Wall shear under a spreading drop: how it scales with drop size, speed and viscosity

A drop of radius R strikes a flat wall head-on at speed V. I want the viscous shear stress τ that the spreading liquid exerts on the wall. The target is the dependence on R, V, density ρ, kinematic viscosity ν and time t after first contact.

Premises and notation

1. The liquid is incompressible and Newtonian. The flow is axisymmetric, with r the distance from the impact point along the wall and z the height above it. The velocity components are u (radial) and w (upward).
2. The wall is smooth, rigid and free of slip: u = w = 0 at z = 0.
3. Outside a thin layer at the wall the flow is inviscid. Surface tension, gravity and the surrounding gas do not influence it, so R and V are its only parameters. Its radial speed just above the layer is U(r,t).
4. The layer is thin compared with R and with the local depth of liquid. It has zero thickness at t = 0, and the conditions at its edge bring in no further length or time.
5. The layer problem has one solution for a given U.

I write Re = VR/ν, with the radius as the length.

Step 1: the layer equations without parameters

In a thin layer the pressure does not vary across z, so the outer flow fixes the pressure gradient: −(1/ρ) ∂p/∂r = ∂U/∂t + U ∂U/∂r. The layer equations are then

∂u/∂t + u ∂u/∂r + w ∂u/∂z = ∂U/∂t + U ∂U/∂r + ν ∂²u/∂z²,   (1)
(1/r) ∂(ru)/∂r + ∂w/∂z = 0.   (2)

I measure each quantity in its own scale:

r = R x,  t = (R/V) s,  z = R Re^(−1/2) y,
u = V p,  w = V Re^(−1/2) q,  U = V P.

Every inertial term in (1) acquires the factor V²/R. The viscous term acquires νV Re/R², which is also V²/R because Re = VR/ν. Both terms in (2) acquire V/R. After division,

∂p/∂s + p ∂p/∂x + q ∂p/∂y = ∂P/∂s + P ∂P/∂x + ∂²p/∂y²,
(1/x) ∂(xp)/∂x + ∂q/∂y = 0.

Viscosity has disappeared. By premise 3, P depends on x and s alone, so p does not contain Re either. The wall stress is

τ = ρν ∂u/∂z at z = 0 = ρν (V Re^(1/2)/R) ∂p/∂y at y = 0.

With ν = VR/Re this becomes

τ = ρV² Re^(−1/2) S(x, s),   (3)

where S = ∂p/∂y at y = 0 is a dimensionless function of x = r/R and s = Vt/R. At a fixed place x and a fixed stage s of the impact, S is a pure number. At t = R/V, where s = 1, equation (3) already gives the scale I am after, and it does so without extending an early-time law to that moment.

Step 2: the early outer flow

How does τ depend on time while Vt ≪ R? I first need the size of the wetted patch. If the sphere kept its shape while sinking a distance Vt through the plane of the wall, the plane would cut it in a circle of radius a with

a² = R² − (R − Vt)² = 2RVt − V²t².

The second term is smaller than the first by the factor Vt/(2R), so a is proportional to √(RVt) at early times. Displaced liquid can change the coefficient. I therefore take as a further premise

a = κ √(RVt), with κ a pure number.

The edge then moves at da/dt = (κ/2) √(RV/t). For liquid that keeps pace with the edge I take an outer speed of the same form,

U = √(RV/t) G(ξ),  ξ = r/√(RVt),

where G is a dimensionless function. Liquid in the middle of the patch that moves at a speed of order V is slower than √(RV/t) by the factor √(Vt/R). At leading order it therefore counts as G = 0, and the early law below describes the fast liquid near the edge.

In the scaled variables, P = s^(−1/2) G(x/√s) and the edge lies at x = κ√s.

Step 3: a change of scale that leaves the problem alone

Let λ be any positive number. From a solution p, q I build

p*(x,y,s) = λ p(λx, λy, λ²s),  q*(x,y,s) = λ q(λx, λy, λ²s).

Each term of the scaled momentum equation is multiplied by λ³: one factor λ comes from the amplitude and λ² from ∂/∂s or ∂²/∂y², while the products p ∂p/∂x and q ∂p/∂y give λ² from two amplitudes and λ from one derivative. Each term of the continuity equation is multiplied by λ². The new pair therefore solves the same equations with the outer speed

λ P(λx, λ²s) = λ (λ²s)^(−1/2) G(λx/(λ√s)) = P(x,s).

The outer speed is unchanged. So is the edge, because λx = κ√(λ²s) is the same line as x = κ√s. By premise 5 the new solution is the old one, p* = p. Differentiating this equality with respect to y at the wall gives

S(x,s) = λ² S(λx, λ²s).

I choose λ = s^(−1/2):

S(x,s) = (1/s) Σ(ξ),  with Σ(ξ) = S(ξ,1) and ξ = x/√s.

Here Σ is defined by the early form of the outer flow. I put this into (3) and use s = Vt/R:

τ = ρV² √(ν/(VR)) · R/(Vt) · Σ(ξ) = [ρ √(νRV)/t] Σ(ξ).   (4)

A short estimate gives the same powers. Speed √(RV/t) divided by layer thickness √(νt) is a shear rate √(RV/ν)/t, and multiplication by ρν gives ρ √(νRV)/t.

At t = R/V the scale in (4) becomes ρ √(νRV) V/R = ρV² Re^(−1/2), which is the scale in (3). The two laws join in their powers. The numerical factor at that moment is S(x,1) of the actual outer flow.

Step 4: a sample flow that supplies a factor

To see a definite number in place of Σ, I take a model outer flow in free radial flight over a fully wetted wall, U = r/t. It has the early form with G(ξ) = ξ, and ∂U/∂t + U ∂U/∂r = −r/t² + r/t² = 0, so no pressure gradient acts. With no edge on this wall, the scaling argument needs no edge condition.

I set η = z/√(νt) and u = (r/t) f′(η), with f(0) = f′(0) = 0 and f′ → 1 far from the wall. Continuity gives ∂w/∂z = −2f′/t, hence w = −(2/t) √(νt) f. The terms of (1) are

∂u/∂t = −(r/t²)(f′ + ηf″/2),
u ∂u/∂r = (r/t²) f′²,
w ∂u/∂z = −(r/t²) 2ff″,
ν ∂²u/∂z² = (r/t²) f‴.

Therefore

f‴ = f′² − f′ − 2ff″ − ηf″/2.   (5)

I integrate (5) over η from 0 to ∞. With g = f′, I define

D = ∫(1 − g) dη and M = ∫g(1 − g) dη.

The left side gives −f″(0). The first two terms on the right give −M. Integration by parts turns −2∫fg′ dη into −2M and −½∫ηg′ dη into −D/2; the boundary terms vanish when 1 − g falls faster than 1/η. Hence

f″(0) = 3M + D/2.   (6)

This is a momentum balance for the whole layer. To close it I assume the profile g = erf(η/d), whose width d is to be found from (6). The integrals needed, from 0 to ∞, are

∫erfc(x) dx = 1/√π,
∫erfc²(x) dx = (2 − √2)/√π.

Both follow by parts. Since erf·erfc = erfc − erfc², they give D = d/√π and M = d(√2 − 1)/√π. The slope at the wall is f″(0) = 2/(d√π). Equation (6) becomes

2/d = d [3(√2 − 1) + 1/2],  so d² = 4/(6√2 − 5).

The width is d = 1.07, and the wall slope is

C = 2/(d√π) = √((6√2 − 5)/π) = 1.05.

The stress of the sample flow is

τ = ρν (r/t) C/√(νt) = C ρ √ν r/t^(3/2).

At r = √(RVt), where ξ = 1, this is

τ = C ρ √(νRV)/t,

which has the form of (4) with Σ(1) = C. The value of C belongs to this outer flow and to the assumed profile; the powers in (4) rest on neither.

Step 5: what the scale says

Written out, the stress scale at t = R/V is

τ₀ = ρV² Re^(−1/2) = ρ V^(3/2) (ν/R)^(1/2).   (7)

At fixed ρ, ν and R, doubling the impact speed raises τ₀ by the factor 2√2. At fixed ρ, ν and V, a drop of one quarter the radius has twice the stress scale, and it reaches the stage t = R/V in one quarter of the time.

Numerical illustration: a small alcohol drop

I take a drop of radius 15 µm at 40 m/s. A model liquid stands in for isopropyl alcohol, with an assumed density of 800 kg/m³ and an assumed dynamic viscosity of 2 mPa·s. The results below are those of the model liquid.

Kinematic viscosity: ν = 2.50 × 10⁻⁶ m²/s.
Reynolds number: Re = VR/ν = 240.
Time: R/V = 375 ns.
Layer thickness scale at that time: √(νR/V) = 968 nm, less than a tenth of the drop radius.
Inertial pressure scale: ρV² = 1.28 × 10⁶ Pa.

Equation (7) gives the wall shear scale

τ₀ = ρV² Re^(−1/2) = 8.26 × 10⁴ Pa.

For the sample flow at r = R and t = R/V, the factor C changes this to τ = 8.70 × 10⁴ Pa.

The wall shear scale τ₀ at t = R/V, from equation (7), is plotted against the drop radius R for three impact speeds, with the density and viscosity of the model liquid held fixed. On logarithmic axes the curves are parallel falling lines: at equal speed the smaller drop has the larger stress scale, and each doubling of V raises the line by the same factor 2√2.

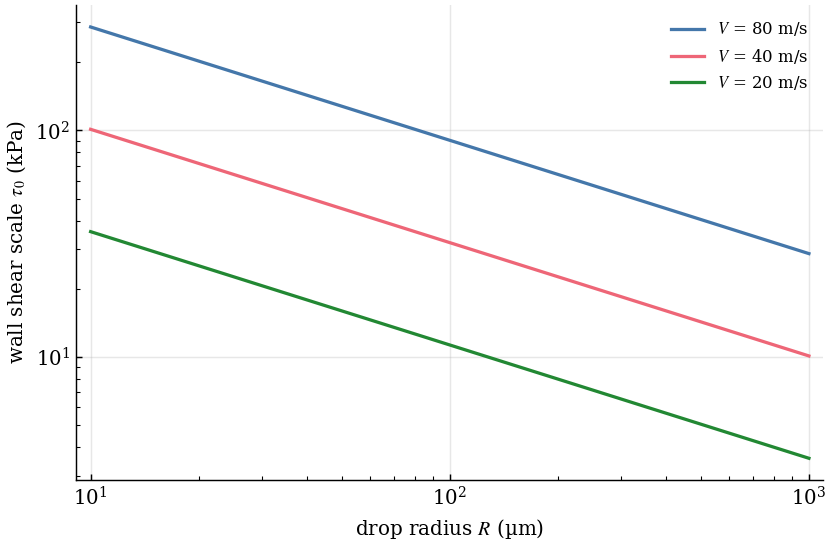

